# Coulomb momentum-transfer cross section with a screening cutoff

## Question

In a model of a high-power impulse magnetron discharge, electrons are scattered by Cu$^+$ ions. Two charges $q_1,q_2$ with reduced mass $\mu$ approach each other at relative speed $v$. Define

$$
b_0=\frac{q_1q_2}{4\pi\varepsilon_0\,\mu v^2}.
$$

Impact parameters beyond the screening length $L$ are left out.

- **(a)** Express the mean loss of forward momentum through a cross section $\sigma_m$. [3 marks]
- **(b)** Find the deflection angle as a function of impact parameter, for either sign of $q_1q_2$. [6 marks]
- **(c)** Show that $\sigma_m=2\pi b_0^2\ln(1+L^2/b_0^2)$, and confirm it by integrating over angle. [4 marks]
- **(d)** Obtain the form for $L\gg|b_0|$ with a bound on its error, and find the share of large deflections. [3 marks]
- **(e)** Evaluate the result for electrons and Cu$^+$. [4 marks]

## Premises and conventions

1. The motion is classical and nonrelativistic. Both particles are point charges, and their collisions are elastic and binary.
2. For impact parameters $0<b\le L$ the pair feels the full Coulomb force during the whole encounter. For $b>L$ there is no deflection. The cutoff thus acts on the impact parameter, and the force law inside it is unscreened.
3. The target particles have number density $n$, are at rest before each encounter, and are spread uniformly. Encounters are independent.
4. The length $b_0$ carries a sign: positive for repulsion, negative for attraction. It is nonzero. The deflection angle $\chi$ is counted positive when the particle is turned away from the centre of force.
5. SI units are used, and $e>0$ is the elementary charge.

## Solution

### (a) Momentum loss and the cross section

Let $\mathbf w=\dot{\mathbf r}_1-\dot{\mathbf r}_2$ be the relative velocity and $\mathbf V$ the velocity of the centre of mass. The momentum of particle 1 is

$$
\mathbf p_1=m_1\mathbf V+\mu\mathbf w,\qquad \mu=\frac{m_1m_2}{m_1+m_2}.
$$

No external force acts during the encounter, so $\mathbf V$ is constant and $\Delta\mathbf p_1=\mu\,\Delta\mathbf w$. An elastic encounter turns $\mathbf w$ through $\chi$ and leaves its magnitude $v$ unchanged. The forward component of $\mathbf p_1$ therefore falls by

$$
\mu v-\mu v\cos\chi=\mu v(1-\cos\chi).
$$

The transverse change averages to zero, because the targets are distributed uniformly in azimuth around the line of flight.

Encounters with impact parameter between $b$ and $b+db$ occur at the rate $n\,v\,2\pi b\,db$. Summing their forward losses gives the mean force along the direction of motion,

$$
F=-n\mu v^2\sigma_m,\qquad
\sigma_m=2\pi\int_0^L(1-\cos\chi)\,b\,db. \tag{1}
$$

The upper limit is $L$ because $\chi=0$ beyond it.

### (b) The deflection angle

**Equation of motion.** The relative position $\mathbf r=\mathbf r_1-\mathbf r_2$ obeys

$$
\mu\ddot{\mathbf r}=\frac{q_1q_2}{4\pi\varepsilon_0}\frac{\mathbf r}{r^3}=\mu v^2b_0\,\frac{\mathbf r}{r^3}.
$$

The force is central, so the orbit lies in a plane. Choose axes in that plane with the incoming velocity along $+x$ and the incoming asymptote at $y=b$. Let $\phi$ be the polar angle of $\mathbf r$. At the start $\phi=\pi$, and conservation of angular momentum gives

$$
r^2\dot\phi=x\dot y-y\dot x=-bv. \tag{2}
$$

**The particle escapes.** Energy conservation reads

$$
|\mathbf w|^2+\frac{2v^2b_0}{r}=v^2. \tag{3}
$$

The angular part of $|\mathbf w|^2$ is $b^2v^2/r^2$, so (3) requires $b^2/r^2+2b_0/r\le1$. For $b>0$ this inequality fails as $r\to0$, whichever sign $b_0$ has. The distance $r$ thus has a positive lower bound, and the motion stays regular. Next,

$$
\frac12\frac{d^2(r^2)}{dt^2}=|\mathbf w|^2+\mathbf r\cdot\ddot{\mathbf r}
=v^2-\frac{2v^2b_0}{r}+\frac{v^2b_0}{r}
=v^2\left(1-\frac{b_0}{r}\right).
$$

For $b_0<0$ the right side exceeds $v^2$. For $b_0>0$, equation (3) gives $2b_0/r\le1$, so the right side is at least $v^2/2$. In both cases $r\to\infty$ at least in proportion to time. By (3) the final speed is again $v$. By (2) the rate $\dot\phi$ falls at least as fast as $1/t^2$, so $\phi$ tends to a limit. The acceleration falls in the same way, so the velocity also tends to a limit, and the direction of $\mathbf r$ approaches the direction of the final velocity. The final polar angle therefore equals $\chi$ up to a multiple of $2\pi$.

**Velocity as a function of polar angle.** Write the velocity as the complex number $w=\dot x+i\dot y$. The equation of motion becomes $\dot w=v^2b_0e^{i\phi}/r^2$. Division by $\dot\phi=-bv/r^2$ removes the distance:

$$
\frac{dw}{d\phi}=-\frac{b_0v}{b}\,e^{i\phi}.
$$

The initial velocity is $v$ and the final velocity is $ve^{i\chi}$. Integration from $\phi=\pi$ to the final direction, with $e^{i\pi}=-1$, gives

$$
v\left(e^{i\chi}-1\right)=-\frac{b_0v}{b}\,\frac{e^{i\chi}-e^{i\pi}}{i}
=\frac{ib_0v}{b}\left(e^{i\chi}+1\right).
$$

A multiple of $2\pi$ in the final angle does not alter this equation. Divide by $2iv\,e^{i\chi/2}$ and use

$$
e^{i\chi}-1=2i\,e^{i\chi/2}\sin\frac{\chi}{2},\qquad
e^{i\chi}+1=2\,e^{i\chi/2}\cos\frac{\chi}{2}.
$$

The result is

$$
\boxed{\tan\frac{\chi}{2}=\frac{b_0}{b}} \tag{4}
$$

For repulsion $\chi>0$, and the particle turns away from the centre. For attraction $\chi<0$, and it turns towards the side of the centre. Reversing the sign of $q_1q_2$ reverses $\chi$ and leaves $\cos\chi$ unchanged.

### (c) Integration over impact parameter

From (4) and $\sin^2 u=\tan^2u/(1+\tan^2u)$,

$$
1-\cos\chi=2\sin^2\frac{\chi}{2}=\frac{2b_0^2}{b^2+b_0^2}. \tag{5}
$$

Insert this into (1):

$$
\sigma_m=2\pi b_0^2\int_0^L\frac{2b\,db}{b^2+b_0^2}.
$$

With $s=b^2+b_0^2$ and $ds=2b\,db$, the integral is

$$
\int_{b_0^2}^{L^2+b_0^2}\frac{ds}{s}=\ln\frac{L^2+b_0^2}{b_0^2}.
$$

Hence

$$
\boxed{\sigma_m=2\pi b_0^2\ln\left(1+\frac{L^2}{b_0^2}\right)} \tag{6}
$$

The point $b=0$, left out in part (b), has zero area and the integrand there is finite, so it contributes nothing. As $L\to\infty$ at fixed $b_0$, the logarithm grows without bound. The cutoff is what makes the cross section finite.

**Confirmation by angle.** Let $\theta=|\chi|$, so that $b=|b_0|\cot(\theta/2)$. Then

$$
2\pi b\left|\frac{db}{d\theta}\right|
=\pi b_0^2\,\frac{\cos(\theta/2)}{\sin^3(\theta/2)}.
$$

Multiplication by $1-\cos\theta=2\sin^2(\theta/2)$ turns the integrand into $2\pi b_0^2\cot(\theta/2)$. The cutoff $b=L$ corresponds to the smallest angle $\theta_L=2\arctan(|b_0|/L)$, and $b\to0$ corresponds to $\theta\to\pi$. Therefore

$$
\sigma_m=2\pi b_0^2\int_{\theta_L}^{\pi}\cot\frac{\theta}{2}\,d\theta
=-4\pi b_0^2\ln\sin\frac{\theta_L}{2}.
$$

Since $\sin^2(\theta_L/2)=b_0^2/(L^2+b_0^2)$, this equals (6).

### (d) Large cutoff and large deflections

Set $\Lambda=L/|b_0|$ and take $\Lambda>1$. Factoring $\Lambda^2$ out of the logarithm gives

$$
\sigma_m=4\pi b_0^2\ln\Lambda+2\pi b_0^2\ln\left(1+\Lambda^{-2}\right).
$$

For positive $x$, $0<\ln(1+x)<x$. The leading form and its relative error are thus

$$
\boxed{\sigma_m\simeq4\pi b_0^2\ln\frac{L}{|b_0|}},\qquad
0<\frac{\sigma_m-4\pi b_0^2\ln\Lambda}{4\pi b_0^2\ln\Lambda}<\frac{1}{2\Lambda^2\ln\Lambda}. \tag{7}
$$

By (4), deflections larger than a right angle occur for $b<|b_0|$. Replacing the upper limit $L$ by $|b_0|$ in the integral for (6) gives their contribution $2\pi b_0^2\ln2$. Their share of the cross section is

$$
f=\frac{\ln2}{\ln(1+\Lambda^2)}. \tag{8}
$$

This share decreases as $\Lambda$ grows, so for large $\Lambda$ the momentum transfer comes mainly from smaller deflections.

$\Lambda$ runs from 1 to 6 in the plot, which shows the full cross section (6) and the leading form (7) in units of $b_0^2$, with $b_0$ held fixed. The leading form starts at zero and approaches the full result from below. The horizontal line marks the contribution of deflections larger than a right angle, which is the whole cross section at $\Lambda=1$ and stays constant while the total grows.

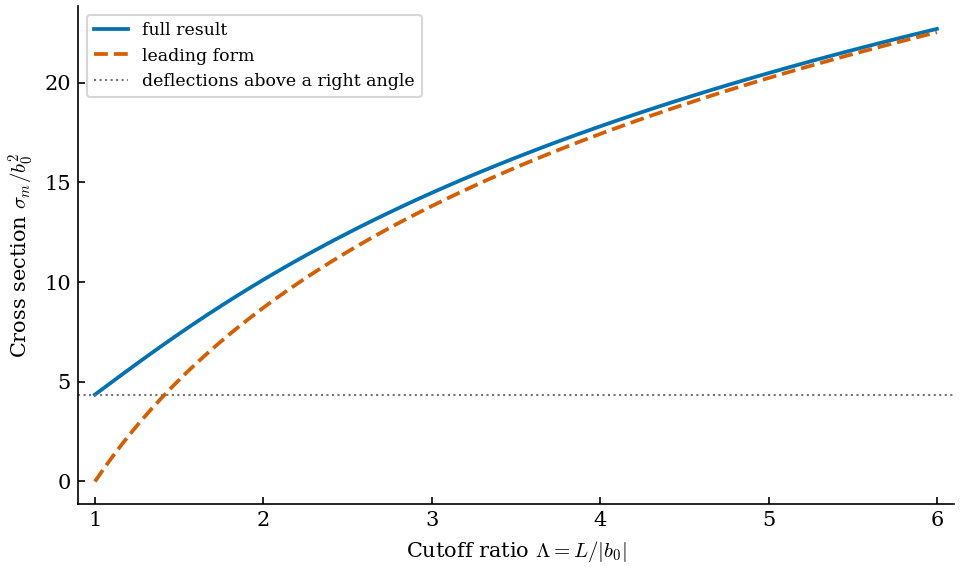

### (e) Electrons and Cu$^+$

**Data.** The model plasma contains electrons and Cu$^+$ ions at equal densities. The density is assumed to be $n=$ 10¹⁹ m$^{-3}$, and the electron temperature, in energy units, is assumed to be $T_e=$ 3 eV. The ion mass is given as 63.546 amu. The relative kinetic energy is given as $E=\mu v^2/2=$ 5 eV. The cutoff is taken to be the electron Debye length,

$$
L=\sqrt{\frac{\varepsilon_0T_e}{ne^2}}.
$$

**Substitution.** The charges are $q_1=-e$ and $q_2=+e$. Because $\mu v^2=2E$,

$$
b_0=-\frac{e^2}{8\pi\varepsilon_0E},\qquad v=\sqrt{\frac{2E}{\mu}}.
$$

The values follow in the order of calculation.

| Quantity | Value |
|---|---|
| Relative speed $v$ | 1.33 × 10⁶ m/s |
| Signed length $b_0$ | −0.144 nm |
| Debye length $L$ | 4.07 µm |
| Ratio $\Lambda=L/\lvert b_0\rvert$ | 2.83 × 10⁴ |
| Logarithm $\ln\Lambda$ | 10.2 |
| Cross section $\sigma_m$ from (6) | 2.67 nm² |
| Leading form from (7) | 2.67 nm² |

The bound in (7) puts the relative difference between the last two rows below 6.1 × 10⁻¹¹. By (8), deflections larger than a right angle supply 3.38 percent of the cross section, which is less than one tenth.

**Effect of the cutoff.** If $L$ is doubled at fixed $b_0$, equation (6) gives the relative increase

$$
\frac{\sigma_m(2L)-\sigma_m(L)}{\sigma_m(L)}
=\frac{\ln[(1+4\Lambda^2)/(1+\Lambda^2)]}{\ln(1+\Lambda^2)},
$$

which is 6.76 percent here. A factor of two in the cutoff therefore changes the model's cross section by less than one tenth.

**Momentum-transfer rate.** Equation (1) can be written $F=-\mu v\,\nu_m$ with $\nu_m=nv\sigma_m$. For the ions at rest in this model,

$$
\nu_m=nv\sigma_m= \text{ }
$$

3.54 × 10⁷ s$^{-1}$.

**Final answer:** for the assumed plasma density and temperature, the electron–Cu$^+$ momentum-transfer cross section at the given energy is $\sigma_m=$ 2.67 nm².